Dear Miriam,

Your infrared spectrum of the fluorocarbon film fixes how much its C–F stretching band, near 1200 cm⁻¹, adds to the static permittivity k. Three readings suffice for a Lorentz band, and a fourth tests the result. The readings here are made for this exercise and rounded as spectrometer data are; the film is a model film.

THE DATA

By loss spectrum I mean ε₂, the imaginary part of the relative permittivity ε = ε₁ + iε₂, with time factor exp(−iωt), so that absorption gives ε₂ > 0. Frequencies are wavenumbers, ν = ω/(2πc). The contributions of all other absorption have been subtracted from ε₂. Plot the product g(ν) = ν ε₂(ν), draw a horizontal line at half its maximum, and read off:

  maximum of g:  G = 2460 cm⁻¹
  lower half-height mark:  ν₋ = 1171 cm⁻¹
  upper half-height mark:  ν₊ = 1261 cm⁻¹

The fourth reading is the weighted area

  A = (2/π) ∫ ε₂(ν)/ν dν = 0.133,

taken from ν_a = 1000 cm⁻¹ to ν_b = ν₋ν₊/ν_a = 1476.6 cm⁻¹.

The uncertainties, also made for the exercise, are standard deviations unless I say otherwise:

  each half-height mark, read against a given line:  1 cm⁻¹
  reading of the maximum before the half line is drawn:  2%
  common scale factor of ε₂:  3%
  constant offset left in ε₂ by the subtraction:  0.02
  rounding of G after the marks are read:  at most 5 cm⁻¹ either way

Wanted are the transverse resonance ν₀, the damping γ, the strength S and the band's contribution Δk to the static permittivity, each with its error.

FROM LOSS TO STATIC PERMITTIVITY

Write ε − 1 as a sum of linear responses, one for each absorption process. Take each to be causal, to vanish at high frequency and to be finite at zero frequency. The Kramers–Kronig relation then holds for each term separately. At zero frequency it reads, for our band,

  Δk = (2/π) ∫₀^∞ ε₂(ω)/ω dω = (2/π) ∫₀^∞ ε₂(ν)/ν dν.   (1)

The second form follows because dω/ω = dν/ν. The ionic part of k is the sum of such terms over all vibrational bands, and Δk is the term that belongs to this one.

For the band I take a single Lorentz mode,

  ε_band(ν) = S/(ν₀² − ν² − iγν),  γ > 0,   (2)

with S in cm⁻². Its poles lie in the lower half of the complex frequency plane, as causality demands. Setting ν = 0 gives

  Δk = S/ν₀².   (3)

Equations (1) and (3) must agree, and the proof supplies the tools for the inversion. The imaginary part of (2) is

  ε₂ = Sγν/[(ν₀² − ν²)² + γ²ν²].

Introduce the variable

  u = (ν − ν₀²/ν)/γ,

which rises steadily from −∞ to +∞ as ν goes from 0 to ∞. In terms of u,

  g = νε₂ = (S/γ)/(1 + u²).   (4)

The product g is therefore symmetric in u. Replacing ν by ν₀²/ν turns u into −u, so points of equal height come in pairs whose product is ν₀².

Now integrate over a window whose limits form such a pair, ν_aν_b = ν₀². Since ε₂/ν = g/ν², the integral needed is

  J = ∫ dν/[ν²(1 + u²)].

The substitution ν → ν₀²/ν maps the window onto itself and gives

  ν₀²J = ∫ dν/(1 + u²).

Add ν₀²J to both sides and halve:

  ν₀²J = ½ ∫ (1 + ν₀²/ν²) dν/(1 + u²).

But (1 + ν₀²/ν²) dν = γ du, and u runs from −U to U with U = (ν_b − ν_a)/γ. Hence ν₀²J = γ arctan U, and

  (2/π) ∫ ε₂/ν dν = (S/ν₀²) · (2/π) arctan U.   (5)

As the window opens to all frequencies, arctan U tends to π/2 and (5) becomes (3). No step required γ to be small, so Δk = S/ν₀² holds for every positive damping. A narrow line matters for a different reason: it makes U large for a given window, so that little of the integral lies outside.

READING OFF THE PARAMETERS

By (4) the maximum of g sits at u = 0, that is at ν = ν₀, with height G = S/γ. The half-height marks sit at u = −1 and u = +1. They are a pair, so their product is ν₀². The condition u = 1 at ν₊ reads ν₊ − ν₀²/ν₊ = γ, and ν₀²/ν₊ is ν₋. The inversion is therefore

  ν₀ = √(ν₋ν₊),  γ = ν₊ − ν₋,  S = Gγ,   (6)

and, with (3),

  Δk = G (1/ν₋ − 1/ν₊).   (7)

Your readings give

  ν₀ = 1215.2 cm⁻¹
  γ = 90.0 cm⁻¹
  S = 2.21 × 10⁵ cm⁻²
  Δk = 0.150

Equation (7) needs neither ν₀ nor S as an intermediate value, so I carry the errors through it directly.

HOW THE ERRORS CARRY THROUGH

1. The half-height marks. Let the two marks have independent errors of standard deviation σ. Differentiating (7) at fixed G,

  δ(Δk) = G (δν₊/ν₊² − δν₋/ν₋²),

so the standard deviation from this source is

  Gσ √(1/ν₊⁴ + 1/ν₋⁴) = 0.0024.

The same errors give γ a standard deviation √2 σ, and ν₀ one of (σ/2)√(ν₋/ν₊ + ν₊/ν₋).

2. The maximum. It is tempting to treat G as an independent factor in (7) and charge its full 2% to Δk. That is wrong here, because the half line was drawn from the same reading. Suppose you read (1 + η)G instead of G, with |η| < 1. The line then lies at (1 + η)G/2, and (4) puts the marks where

  1 + u² = 2/(1 + η),  so u = ±√[(1 − η)/(1 + η)].

The marks still form a pair, so ν₀ is untouched. Their separation is γ√[(1 − η)/(1 + η)]. Multiplying by the misread height gives

  Δk read = Δk · (1 + η) √[(1 − η)/(1 + η)] = Δk √(1 − η²).   (8)

The first-order error cancels: a maximum read too high places the marks too close together. For η = 0.02 the fractional loss in Δk is 2.0 × 10⁻⁴. I leave it out of the first-order budget. The strength S = Gγ enjoys the same cancellation, but γ alone does not. To first order its fractional error is −η, which amounts to 1.8 cm⁻¹.

The cancellation in (8) is plotted here against η, with the height, the separation of the marks and Δk each divided by its true value; these ratios are the same for any G, ν₀ and γ. The height rises with η and the separation falls, while Δk is flat around η = 0 and drops slightly below its true value on either side.

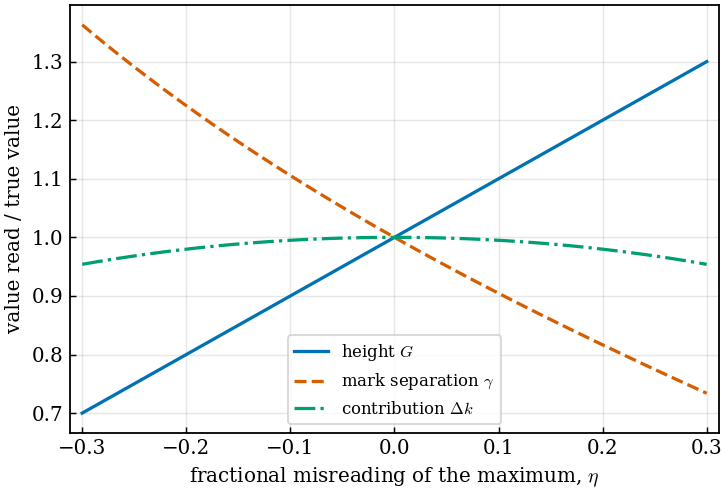

3. The scale of ε₂. If the whole spectrum is multiplied by 1 + s, the half line rises with the curve and the marks stay where they are. Then G, S and Δk are all multiplied by 1 + s. This error passes through in full and contributes 0.0045 to Δk. It leaves ν₀ and γ alone.

4. The offset. Let a constant b remain in ε₂. The plotted product is then g + bν. Since g is stationary at ν₀, the new maximum is G + bν₀ to first order in b, and the half line lies at (G + bν₀)/2. At a mark the band itself must therefore supply

  g = G/2 + bν₀/2 − bν.

The slope dg/du is −G/2 at u = 1 and +G/2 at u = −1. The marks thus move in u by

  δu₊ = (b/G)(2ν₊ − ν₀),  δu₋ = −(b/G)(2ν₋ − ν₀).

To return to wavenumbers, use dν/du = γν²/(ν² + ν₀²). Put Σ = ν₊ + ν₋. Because ν₀² = ν₊ν₋, the denominator at either mark is the mark times Σ, and

  δν₊ = (γb/GΣ) ν₊(2ν₊ − ν₀),
  δν₋ = −(γb/GΣ) ν₋(2ν₋ − ν₀).   (9)

Insert these shifts, together with δG = bν₀, into (7). The height contributes bγ/ν₀. The marks contribute

  (γb/Σ)[4 − ν₀(1/ν₊ + 1/ν₋)] = 4γb/Σ − bγ/ν₀,

since 1/ν₊ + 1/ν₋ = Σ/ν₀². The terms in bγ/ν₀ cancel and leave

  δ(Δk) = 4bγ/Σ = 4b (ν₊ − ν₋)/(ν₊ + ν₋).   (10)

With b = 0.02 this is 0.0030. A positive offset raises Δk: it lifts the height and also widens the apparent band. From (9) the other parameters shift by

  δγ = (γb/GΣ)[2(ν₊² + ν₋²) − ν₀Σ],
  δν₀ = ν₀γ²b/(GΣ),
  δS = (2γb/Σ)(ν₊² + ν₋²).

These are 0.89 cm⁻¹ for γ, 0.033 cm⁻¹ for ν₀ and 4400 cm⁻² for S.

5. The rounding of G. This happens after the marks have been read, so the cancellation in (8) does not protect against it. With the rounding error spread evenly over ±r, its standard deviation is r/√3, and Δk receives

  Δk · r/(√3 G) = 1.8 × 10⁻⁴.

THE BUDGET

Take the sources as independent and add their squares. For Δk:

  half-height marks:  0.0024
  reading of the maximum:  0 to first order
  scale of ε₂:  0.0045
  offset in ε₂:  0.0030
  rounding of G:  1.8 × 10⁻⁴
  total:  0.0059

The inferred parameters, with one standard deviation each, are

  ν₀ = 1215.2 ± 0.7 cm⁻¹
  γ = 90.0 ± 2.5 cm⁻¹
  S = 2.21 × 10⁵ ± 8700 cm⁻²
  Δk = 0.150 ± 0.006

The scale is the largest single term for Δk, and it tells you where effort pays. Halving the error of the marks lowers the total from 0.00589 to 0.00552. Halving the scale error lowers it to 0.00441.

THE FOURTH READING

The area A was not used in the inversion. It tests the Lorentz shape, because it includes the wings outside the half-height marks. Your window was chosen with ν_aν_b = ν₋ν₊, so (5) applies with

  U = (ν_b − ν_a)/γ = 5.30.

The window should hold a fraction (2/π) arctan U = 0.881 of Δk. The predicted area is 0.1321, against your reading of 0.133.

To judge the difference, I keep the window limits fixed, displace one mark at a time by its standard deviation, and integrate the resulting Lorentz band again. The two changes, added in squares, are 0.0018. The difference between reading and prediction is 8.8 × 10⁻⁴, which is smaller. The four readings are therefore consistent with one Lorentz mode, given the errors of the marks alone.

The same fraction shows what happens if the area is taken for Δk itself. The window then misses 11.9% of the band's contribution, although its width is 5.30 times the damping. To catch a fraction f of Δk, equation (5) asks for a width

  ν_b − ν_a = γ tan(πf/2).

For f = 0.95 that is 1140 cm⁻¹, from 771 to 1910 cm⁻¹ if the limits are to form a pair. At the other extreme, the interval between the half-height marks has U = 1 and holds exactly half of Δk. You can thus correct a finite window by dividing its area by (2/π) arctan U, provided that the shape is Lorentzian and the limits form a pair.

WHAT A SIGNAL IN THE LINE SEES

The static value is needed at the frequency of a signal, not at zero. Put x = ν/ν₀ and q = γ/ν₀. The real part of (2), divided by Δk, is

  (1 − x²)/[(1 − x²)² + q²x²],

and its departure from 1 is

  x²(1 − x² − q²)/[(1 − x²)² + q²x²].

At a signal frequency of 1 × 10¹¹ Hz this departure is 7.5 × 10⁻⁶. It is smaller than the fractional uncertainty of Δk, 0.039. At that frequency this C–F band therefore adds 0.150 ± 0.006 to the k between your lines.

Yours,
Anton